Recess of a SiO₂ core in HF vapour: a wrong attempt and its repair

Premises

Removing the core leaves a tube of diameter w and length x, with x = 0 at t = 0. I assume quasi-steady molecular flow and inert, diffusely reflecting side walls. The mouth receives a constant HF flux Γ. The flat etch front receives a flux J and consumes each arriving molecule with constant effective probability s. I take the rest to leave it uniformly with a cosine distribution, so one transmission probability serves both directions. For this I adopt the interpolation

K = 1/(1 + 3x/(4w)).

With R₀ the rate of an open surface, dx/dt = R₀J/Γ.

The wrong attempt

I argue, wrongly, that s is already contained in R₀, so the tube merely attenuates the supply:

J = KΓ. (1, wrong)

Integrating dx/dt = R₀K gives

x + 3x²/(8w) = R₀t. (2, wrong)

The rate would halve at a crossover length 4w/3, whatever the value of s.

The symptom

I let s → 0 at fixed Γ. A closed tube that consumes nothing must come to equilibrium with the gas outside, so J → Γ at any depth. Line (1) keeps J at KΓ, depleting the gas without a sink.

The faulty line

Line (1) counts first arrivals and drops all later ones. A molecule survives an impact with probability 1 − s and then returns to the front with probability 1 − K. The missing flux is (1 − s)(1 − K)J, which for x > 0 vanishes at s = 1 and is positive for smaller s.

The mended derivation

I restore the returning molecules:

J = KΓ + (1 − s)(1 − K)J,

J/Γ = 1/[1 + s(1/K − 1)] = 1/(1 + x/L), with L = 4w/(3s).

Now J → Γ as s → 0, and the crossover length, where the rate halves, contains the s that I had lost. Integrating (1 + x/L) dx = R₀ dt gives

x + 3sx²/(8w) = R₀t, (3)

x = L[√(1 + 2R₀t/L) − 1].

For x ≪ L the recess is linear, x ≈ R₀t. For x ≫ L it follows x ≈ √(8wR₀t/(3s)). Equation (2) also passes from t to √t, so that shape would not have exposed my slip.

Size of the error

I take w = 20 nm and a target recess of 1000 nm, with assumed model values s = 0.01 and R₀ = 1 nm/s.

The model's crossover length is 2670 nm, against the wrong 26.7 nm. The target lies before the true crossover but far beyond the false one. There the rate is 0.727 R₀, whereas (1) gives 0.0260 R₀.

Equation (3) requires 1190 s and equation (2) requires 19750 s, too long by a factor of 16.6. Etching a sufficiently long core for the wrong time would recess it by 7940 nm, or 7.94 times the target. At long times the ratio of the wrong recess to the correct one tends to √s = 0.10.

Integrating the wrong and the mended rate gave equations (2) and (3), which I plot on logarithmic axes for w = 20 nm, s = 0.01 and R₀ = 1 nm/s. Both start along the open-surface line x = R₀t and bend towards √t growth, but the wrong curve bends near x = 26.7 nm and the mended one only near 2670 nm. The mended curve therefore meets the target while still almost linear, and has risen to 7940 nm by the time the wrong one gets there.

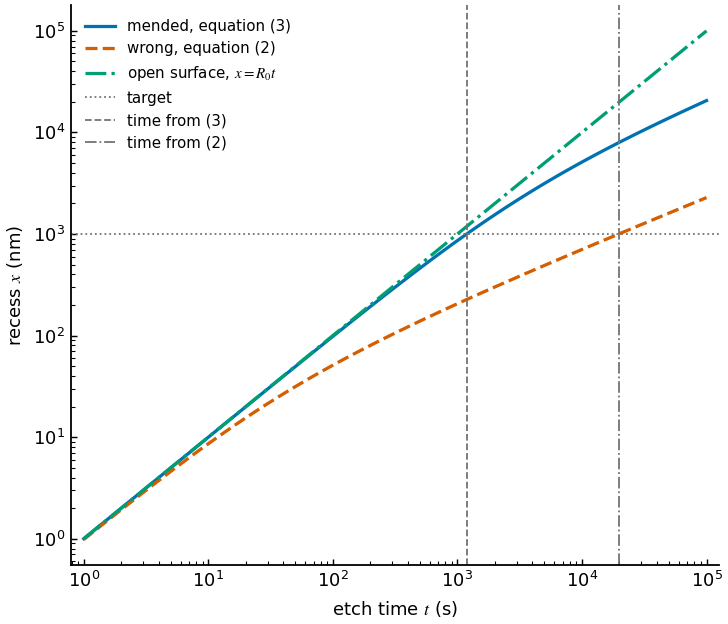

